## Appendix A. Interface resistance in a voided line with a shunting liner

### A.1 The perfect-contact result and where the assumption enters

A line of length $L$ consists of a metal core (resistivity $\rho_m$, cross-section $A_m$) and a liner ($\rho_l$, $A_l$), which touch along a length $p$ of the core's perimeter. A void removes all core metal over a length $L_v$ and leaves intact segments of lengths $a$ and $b$, so that $a+b+L_v=L$. The assumption examined here is perfect electrical contact between core and liner. Four other premises are kept throughout:

1. The current $I$ is steady, and both conductors are ohmic, with uniform resistivities at one fixed temperature.
2. Each conductor is one-dimensional, with a single potential, $V_m$ or $V_l$, at each position along the line.
3. The liner keeps its resistivity and cross-section along the void, and no current crosses the void faces.
4. At each end of the line a terminal holds core and liner at a common potential.

The resistances per unit length are $r_m=\rho_m/A_m$ and $r_l=\rho_l/A_l$, and we define

$$
r_0=\frac{r_m r_l}{r_m+r_l},\qquad f=\frac{r_l}{r_m+r_l},\qquad K=\frac{r_l}{r_m}=\frac{\rho_l A_m}{\rho_m A_l}. \tag{A1}
$$

Perfect contact sets $V_m=V_l$ wherever both conductors are present. Their currents then obey $r_mI_m=r_lI_l$, so the core carries $fI$, the liner carries $(1-f)I$, and the resistance per unit length is $r_0$. The intact line has $R_0=r_0L$ and the voided line has $R=r_0(a+b)+r_lL_v$. Since $(r_l-r_0)/r_0=K$, the rise $\Delta R=R-R_0$ satisfies

$$
\frac{\Delta R}{R_0}=K\,\frac{L_v}{L}=\frac{L_v}{L}\,\frac{\rho_l A_m}{\rho_m A_l}. \tag{A2}
$$

No step required $r_l\gg r_m$, so Eq. (A2) includes the current that the liner carries in the intact line.

The assumption enters when $r_0$ is assigned to each segment right up to the void face. The liner carries $I$ along the void and $(1-f)I$ immediately beside it, so a current $fI$ has to cross the interface over zero length. Across a resistive interface this would take an infinite voltage, and the transfer must instead spread over a finite distance.

### A.2 Current transfer through a resistive interface

Let the interface have a uniform specific resistance $\rho_c$, defined as the potential step divided by the current density crossing it. Its conductance per unit length of line is $g=p/\rho_c$. In the segment of length $a$, take $x=0$ at the void face and $x=a$ at the terminal, with $I$ flowing toward positive $x$. Ohm's law and charge conservation give

$$
V_m'=-r_mI_m,\qquad V_l'=-r_lI_l,\qquad I_l'=-I_m'=g\,(V_m-V_l), \tag{A3}
$$

where a prime denotes $d/dx$. Differentiating the last relation and substituting $I_m=I-I_l$ yields

$$
I_l''=\frac{I_l-(1-f)I}{\lambda^2},\qquad \lambda=\sqrt{\frac{\rho_c}{p\,(r_m+r_l)}}. \tag{A4}
$$

The length $\lambda$ is the transfer length. In a line without a void, $I_l=(1-f)I$ with $V_m=V_l$ satisfies Eq. (A3) and both terminal conditions. The reference resistance therefore remains $R_0=r_0L$ for any $\rho_c$.

In the voided line, premise 3 requires $I_l(0)=I$. Premise 4 requires $V_m=V_l$ at the terminal, which means $I_l'(a)=0$. The solution is

$$
I_l(x)=(1-f)I+fI\,\frac{\cosh[(a-x)/\lambda]}{\cosh(a/\lambda)}. \tag{A5}
$$

The liner is continuous from terminal to terminal, so the voltage across the line can be summed along it. With $r_l(1-f)=r_0$ and $r_lf=r_l-r_0$, the segment contributes the resistance

$$
R_a=\frac{r_l}{I}\int_0^a I_l\,dx=r_0a+(r_l-r_0)\,\lambda\tanh\frac{a}{\lambda}. \tag{A6}
$$

The other segment is a mirror image with the current reversed. The equations are linear, so its resistance $R_b$ is Eq. (A6) with $b$ in place of $a$. Forming $R=R_a+R_b+r_lL_v$ and subtracting $R_0$ gives

$$
\frac{\Delta R}{R_0}=\frac{K}{L}\left[L_v+\lambda\tanh\frac{a}{\lambda}+\lambda\tanh\frac{b}{\lambda}\right]. \tag{A7}
$$

For $\rho_c\to0$ this reduces to Eq. (A2). For $\rho_c\to\infty$ the bracket tends to $L$ and $R$ tends to $r_lL$, the resistance of the liner by itself. The added terms are non-negative, so Eq. (A2) is a lower bound on the rise under premises 1–4.

### A.3 The first correction

When both segments are long compared with $\lambda$, Eq. (A7) becomes

$$
\frac{\Delta R}{R_0}\simeq K\,\frac{L_v+2\lambda}{L}=K\,\frac{L_v}{L}\left(1+\frac{2\lambda}{L_v}\right). \tag{A8}
$$

Each void face adds one transfer length to the electrical length of the void, or equivalently a resistance $R_e=(r_l-r_0)\lambda$. Because $1-\tanh z=2/(e^{2z}+1)$, the terms dropped from the bracket of Eq. (A7) total less than $2\lambda(e^{-2a/\lambda}+e^{-2b/\lambda})$. For a void that touches a terminal, $b=0$, and the added length is $\lambda$ instead of $2\lambda$.

The relative correction $2\lambda/L_v$ is proportional to $\sqrt{\rho_c}$. This square root follows from a balance of two losses. In a long segment, write a trial liner current $I_l=(1-f)I+\delta$ with $\delta=fIe^{-x/\ell}$, where the decay length $\ell$ is free. The longitudinal dissipation per unit length is

$$
r_mI_m^2+r_lI_l^2=r_0I^2+(r_m+r_l)\,\delta^2,
$$

and the interface dissipates $\delta'^2/g$ per unit length. The power in excess of the perfect-contact value is therefore

$$
\Delta P(\ell)=\int_0^\infty\left[(r_m+r_l)\,\delta^2+\frac{\delta'^2}{g}\right]dx=\frac{I^2(r_l-r_0)}{2}\left(\ell+\frac{\lambda^2}{\ell}\right). \tag{A9}
$$

The first term grows with $\ell$ because a slow transfer keeps excess current in the liner. The second, proportional to $\rho_c/\ell$, grows when the transfer is crowded into a short stretch of interface. By Thomson's principle, the steady current in an ohmic network minimizes the dissipation at fixed total current. The minimum lies at $\ell=\lambda$, where $\Delta P=I^2R_e$, in agreement with Eq. (A8). The two terms are equal there, so half of the excess power is dissipated in the interface.

### A.4 Size of the correction in a model Co line with a TiN liner

All dimensions and electrical properties of the following line are assumed parameters, and the results are those of the model. The core, representing Co, has width $w$ = 20 nm, height $H$ = 40 nm and resistivity $\rho_m$ = 150 Ω nm. The liner, representing TiN, has thickness $t$ = 2 nm and resistivity $\rho_l$ = 3000 Ω nm. It covers the bottom and both sidewalls, so that

$$
A_m=wH,\qquad p=w+2H,\qquad A_l=pt+2t^2.
$$

The line has length $L$ = 50 µm, with the void at its centre.

These values give $r_m$ = 187.5 Ω/µm, $r_l$ = 1.44 × 10⁴ Ω/µm, $K$ = 76.9 and $R_0$ = 9250 Ω. In the intact line the liner carries 1.28 % of the current.

For an assumed interface resistance $\rho_c$ = 0.1 Ω µm², Eq. (A4) gives $\lambda$ = 8.27 nm, and each void face adds $R_e$ = 118 Ω. For a second assumed value, $\rho_c$ = 1 Ω µm², the results are $\lambda$ = 26.2 nm and $R_e$ = 372 Ω. For the voids in the table below, $a/\lambda$ and $b/\lambda$ are large, the smallest value being 954, so Eq. (A8) applies.

| $L_v$ (nm) | $\Delta R/R_0$ (%), perfect contact | $\Delta R/R_0$ (%), $\rho_c$ = 0.1 Ω µm² | $\Delta R/R_0$ (%), $\rho_c$ = 1 Ω µm² |
|---|---|---|---|
| 5 | 0.769 | 3.31 | 8.82 |
| 20 | 3.08 | 5.62 | 11.1 |
| 100 | 15.4 | 17.9 | 23.4 |

With the smaller $\rho_c$, the correction is 82.7 % of the perfect-contact rise for the 20 nm void and 16.5 % for the 100 nm void. It exceeds the perfect-contact rise for any core-severing void shorter than $2\lambda$ = 16.5 nm.

### A.5 Consequences for void length and failure threshold

In Eq. (A8) the slope $d\Delta R/dL_v=r_l-r_0$ is independent of $\rho_c$, and the interface contributes a constant offset $2R_e$. A void length inferred from a resistance rise through Eq. (A2) is thus too large by $2\lambda$, whereas a growth rate inferred from the slope is unaffected. As $L_v\to0$ with the core still severed, the relative rise tends to $2\lambda K/L$, which is 2.55 % for the smaller $\rho_c$.

Let failure be defined by $\Delta R/R_0=\phi$. According to Eq. (A8), it occurs at the void length

$$
L_f=\frac{\phi L}{K}-2\lambda, \tag{A10}
$$

provided that this is positive. For $\phi$ = 10 %, the model line fails at 65 nm with perfect contact, at 48.5 nm with the smaller $\rho_c$ and at 12.7 nm with the larger. If a core-severing void lengthens from zero at a constant rate that is the same in all three cases, the interface shortens the growth time to failure by 25.5 % and 80.5 %, respectively.

The relative rise $\Delta R/R_0$ of the model line is plotted against the void length $L_v$ for perfect contact, Eq. (A2), and for $\rho_c$ = 0.1 and 1 Ω µm², Eq. (A8). The three lines are parallel, but those with a resistive interface start from 2.55 % and 8.05 % instead of zero. Each of these two therefore reaches the criterion $\phi$ = 10 % at a void length shorter than the perfect-contact value by its own $2\lambda$.

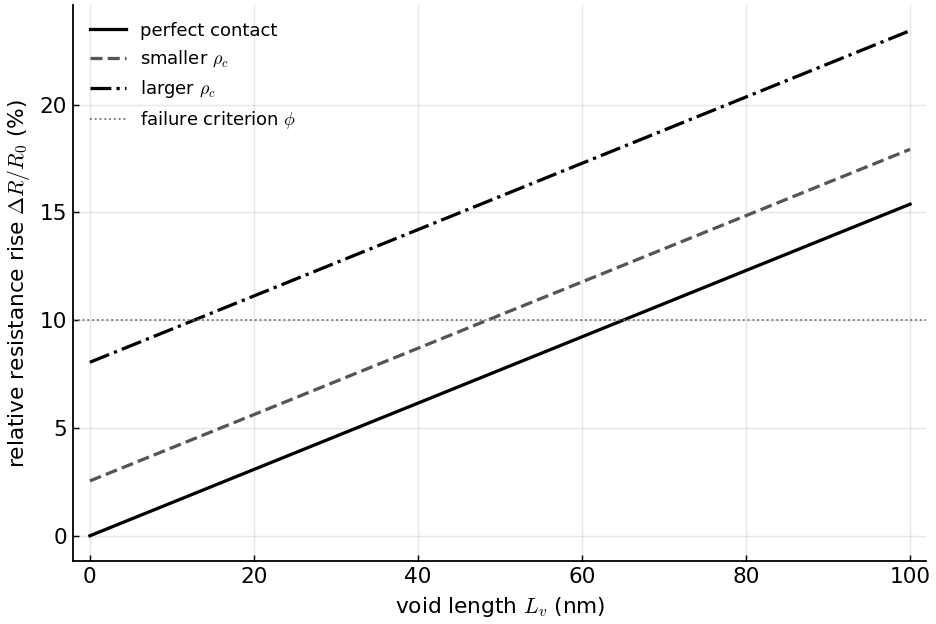

The length $L_f$ reaches zero at

$$
\rho_c^{*}=\frac{p\,(r_m+r_l)}{4}\left(\frac{\phi L}{K}\right)^2, \tag{A11}
$$

which is 1.54 Ω µm² for the model line. At or above this interface resistance, any void that severs the core far from the terminals meets the failure criterion, however short it is and although the liner is intact.